How Finely Can a Dose Pattern Be Drawn? Contrast Limit of a Gaussian Ion Beam

Al⁺ ions are implanted into a SiC wafer so that the dose rises and falls sinusoidally along one direction, x. The grading is made by letting the beam linger at some positions and hurry past others. The beam has a finite width, so it blurs whatever the dwell time prescribes. This guide derives the largest contrast that survives the blur. At each "Predict", cover the lines below it and answer first.

1. Premises and conventions

Dose means the number of implanted ions per unit wafer area. The target pattern is

D(x) = D₀[1 + m cos(kx)], with D₀ > 0, k > 0 and 0 ≤ m ≤ 1.

Here m is the dose contrast, and the period is Λ = 2π/k. The premises are these.

(a) The beam current I is constant, and each ion carries one elementary charge e.

(b) A rapid sweep along y spreads the ions evenly over a height H that covers the wafer. Each unit length of y then receives S = I/(eH) ions per unit time.

(c) Along x the beam profile is a Gaussian of standard deviation s, the same at every position:

g(t) = exp(−t²/(2s²)) / (√(2π) s), with ∫ g(t) dt = 1.

Integrals without limits run over the whole line.

(d) Doses add. Every ion that reaches the surface is counted as implanted.

(e) The time for which the beam centre lies between u and u + du is w(u) du. The dwell density w is a time per unit length, and w(u) ≥ 0.

(f) The pattern is pure, with no other harmonic, and it is continued over the whole x line. Section 7 treats a finite scan.

Adding the contributions of all beam positions gives

D(x) = S ∫ g(x − u) w(u) du.   (1)

2. What the beam does to a cosine

Try a dwell density with the same period as the target:

w(u) = w₀[1 + M cos(ku)].

The number M is the dwell modulation.

Predict: does the blur change the period of the cosine, its phase, or its amplitude?

Put t = x − u in equation (1). The cosine becomes

cos(kx − kt) = cos(kx) cos(kt) + sin(kx) sin(kt).

The Gaussian is even in t and sin(kt) is odd, so the second term integrates to zero. What remains is C(k) cos(kx), where

C(k) = ∫ g(t) cos(kt) dt.

Period and phase are unchanged, and the amplitude is multiplied by C(k).

To find C(k), differentiate with respect to k:

dC/dk = −∫ t g(t) sin(kt) dt.

The Gaussian satisfies g′(t) = −t g(t)/s², so −t g(t) = s² g′(t). Insert this and integrate by parts. The boundary terms vanish because g does:

dC/dk = s² ∫ g′(t) sin(kt) dt = −k s² ∫ g(t) cos(kt) dt = −k s² C.

Since C(0) = 1, the solution is

C(k) = exp(−k²s²/2).   (2)

The trial dwell density therefore produces

D(x) = S w₀[1 + M exp(−k²s²/2) cos(kx)].

Matching the target term by term gives

w₀ = D₀/S and M = m exp(k²s²/2).   (3)

The dwell modulation exceeds the dose contrast by the factor that the blur takes away.

3. Where the limit comes from

Predict: what is the smallest value of w(u), and what does premise (e) demand of it?

At the troughs cos(ku) = −1, so the smallest value is w₀(1 − M). It must not be negative, hence M ≤ 1. With equation (3) this reads

m ≤ exp(−k²s²/2).   (4)

If (4) holds, the dwell density of Section 2 is nonnegative and makes the pattern. The condition is sufficient.

So far one form of dwell density has been tried. Could a cleverer nonnegative w, perhaps not even periodic, give a pure sinusoid with more contrast? Sections 4 and 5 show that it could not.

4. A probe that undoes the blur

The plan is to average the dose with a weight chosen so that the result equals an average of the dwell density with a nonnegative weight. Such an average cannot be negative.

Choose a cutoff Q > k and define

F(x) = (1/π) ∫₀^Q (1 − q/Q) cos(qx) dq.

Integrate by parts. The boundary term vanishes, because sin(qx) is zero at q = 0 and 1 − q/Q is zero at q = Q. The remaining integral of sin(qx)/(Qx) gives

F(x) = [1 − cos(Qx)] / (πQx²).   (5)

Predict: what is the sign of F?

A cosine is at most 1, so F(x) ≥ 0. At x = 0 the defining integral gives Q/(2π), which is positive too.

Now build a second function, in which each cosine is enlarged beforehand by the factor the beam will remove:

A(q) = (1 − q/Q) exp(q²s²/2),

P(x) = (1/π) ∫₀^Q A(q) cos(qx) dq.

Blur P with the beam. By Section 2 each cos(qx) is multiplied by exp(−q²s²/2), which cancels the enlargement:

∫ g(t) P(x − t) dt = F(x).   (6)

The order of integration may be exchanged here, because q covers a finite range and g is integrable.

The function P may take either sign, but it is absolutely integrable. Two integrations by parts, with A(Q) = 0, show that |P(x)| is at most a constant divided by x². Near x = 0 it is bounded. The Fourier inversion theorem for an integrable, continuous transform then gives

∫ P(x) dx = A(0) = 1 and ∫ P(x) cos(kx) dx = A(k).   (7)

5. The limit for every nonnegative dwell density

Let w be any nonnegative dwell density that produces the target. Stops at isolated points are included by reading w(u) du as the time spent there. Define

J(x₀) = ∫ P(x₀ − x) D(x) dx

and evaluate it in two ways.

First way: insert the target. P is even, so equations (7) give

J(x₀) = D₀[1 + m (1 − k/Q) exp(k²s²/2) cos(kx₀)].   (8)

Second way: insert equation (1) and integrate over x first. Fubini's theorem permits this, because g and w are nonnegative, D is bounded and P is absolutely integrable. Equation (6) turns the inner integral into F:

J(x₀) = S ∫ F(x₀ − u) w(u) du ≥ 0.   (9)

Predict: at which x₀ do (8) and (9) together say the most?

Take the trough x₀ = π/k, where the cosine is −1. Then

1 − m (1 − k/Q) exp(k²s²/2) ≥ 0.

This holds for every Q > k. Let Q grow without limit, so that k/Q tends to zero:

m exp(k²s²/2) ≤ 1.

This is condition (4) again, now without any assumption about the form of w. Condition (4) is both necessary and sufficient.

The same two expressions fix the dwell density itself. Suppose w is continuous. By inversion at zero frequency F has unit area, and by (5) F(t) ≤ 2/(πQt²). Equation (1) also gives

D(x) ≥ S g(s) ∫ w(u) du, taken from x − s to x + s,

so the time spent in any interval of length 2s is bounded. The part of (9) from outside a fixed distance of x₀ therefore falls as 1/Q. The part from inside tends to S w(x₀), since the distance can be chosen as small as desired. Comparing with (8) in the same limit,

w(x₀) = (D₀/S)[1 + m exp(k²s²/2) cos(kx₀)].

The modulation m exp(k²s²/2) is thus required: no other continuous dwell density gives the pure pattern.

6. Why the word "pure" matters

Let the beam stop at x = 0, ±Λ, ±2Λ and so on, for a time w₀Λ at each stop.

Predict: is the contrast of the fundamental cosine still held below exp(−k²s²/2)?

The dose is a periodic row of Gaussians. Its cosine coefficient of order n is 2/Λ times the integral of D(x) cos(nkx) over one period. The pieces of all the Gaussians inside one period join into one Gaussian over the whole line, so equation (2) applies with nk in place of k:

D(x) = D₀[1 + 2 Σ exp(−n²k²s²/2) cos(nkx)], n = 1, 2, 3, …   (10)

The fundamental has contrast 2 exp(−k²s²/2), twice the limit in (4). There is no contradiction, because the dose also contains higher harmonics. The ratio of the second harmonic to the first is exp(−3k²s²/2). Condition (4) limits a pure sinusoid, not the fundamental of an arbitrary periodic dose.

7. Design forms and a finite scan

Take 0 < m < 1 and solve (4) for the period. Logarithms give k²s² ≤ 2 ln(1/m), hence

Λ ≥ Λ_min = 2πs / √(2 ln(1/m)).   (11)

For a prescribed period the same inequality limits the beam width:

s ≤ s_max = Λ √(2 ln(1/m)) / (2π).   (12)

Predict: at fixed m, what happens to the shortest period when s is halved?

It is halved, because (11) is proportional to s.

Suppose next that the dwell density was computed for width s, but the beam has width s′. The dwell modulation stays at m exp(k²s²/2), while the blur factor is exp(−k²s′²/2). The delivered contrast is

m′ = m exp[−k²(s′² − s²)/2].   (13)

A wider beam flattens the pattern. The mean dose D₀ is unchanged, because the profile still has unit area.

Finally, end the scan a distance b beyond each wafer edge. For a point on the wafer, the missing beam positions on either side lie at least b away. The omitted dwell density is at most w₀(1 + M), and the Gaussian area beyond b is ½ erfc(b/(√2 s)). Adding both sides,

missing dose ≤ D₀(1 + M) erfc(b/(√2 s)).   (14)

The finite scan thus delivers the pattern on the wafer to within this tolerance.

8. Numerical illustration: Al⁺ grading across a SiC wafer

The wafer radius is 75 mm. The specified mean dose is 10¹⁴ cm⁻², the contrast is m = 0.3, and the period is Λ = 40 mm with a crest at the wafer centre. The model beam has an assumed standard deviation s = 6 mm, an assumed current of 0.1 mA and an assumed sweep height H = 200 mm. No material property of SiC enters equations (1) to (14). The results belong to this model beam.

Predict: is the pattern allowed?

The product ks is 0.942, so (4) permits a contrast up to 0.641. The requested contrast lies below it. Equation (3) gives the dwell modulation

M = 0.468.

The dose runs from 7.00 × 10¹³ cm⁻² in a trough to 1.30 × 10¹⁴ cm⁻² on a crest, a ratio of 1.86. The dwell density varies by the larger ratio (1 + M)/(1 − M) = 2.76.

The mean dwell density is w₀ = eHD₀/I = 0.320 s/mm. In a single pass the speed along x is 1/w. It ranges from 2.13 mm/s at dose crests to 5.86 mm/s at dose troughs.

Let the scan run an assumed 4 standard deviations past each edge. Its length is L = 198 mm, and (14) bounds the missing dose by 9.3 × 10⁻⁵ of D₀. Integrating w from −L/2 to L/2 gives the scan time

T = w₀[L + (2M/k) sin(kL/2)] = 63.7 s.

If the beam is wider than planned by an assumed factor of 1.1, equation (13) gives a delivered contrast of 0.273 instead of 0.3.

Now request the same contrast at a period of 20 mm. The required modulation becomes 1.77. It exceeds 1, so the dwell density would have to be negative in the troughs, and the pure pattern cannot be made. At that period the largest contrast is 0.169. For m = 0.3, equation (11) gives a shortest period of 24.3 mm with this beam. At the original period of 40 mm, equation (12) allows a beam standard deviation up to 9.88 mm.

The period Λ is varied in the plot of the largest pure contrast exp(−k²s²/2), with s held at 6 mm for one curve and at half that width for the other. Contrasts on or below a curve can be made with that beam, and those above it cannot. The requested m = 0.3 meets the curves at Λ = 24.3 mm and, for the halved width, at 12.1 mm.

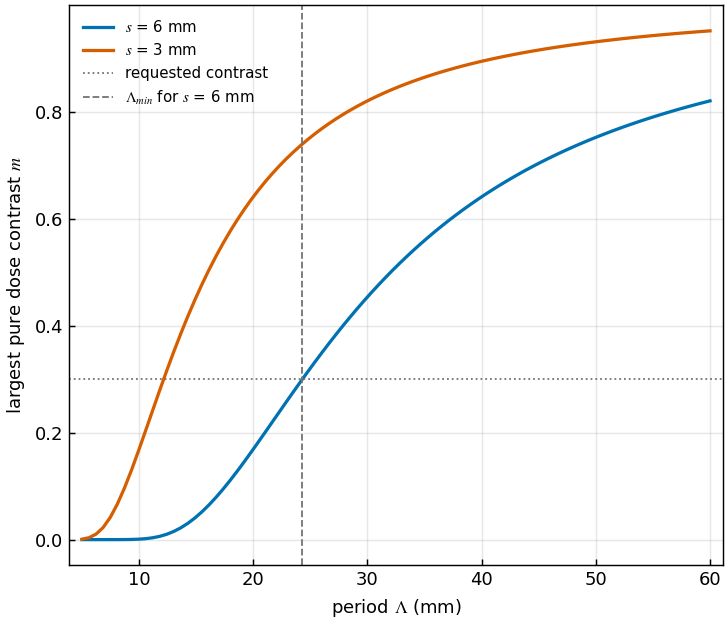

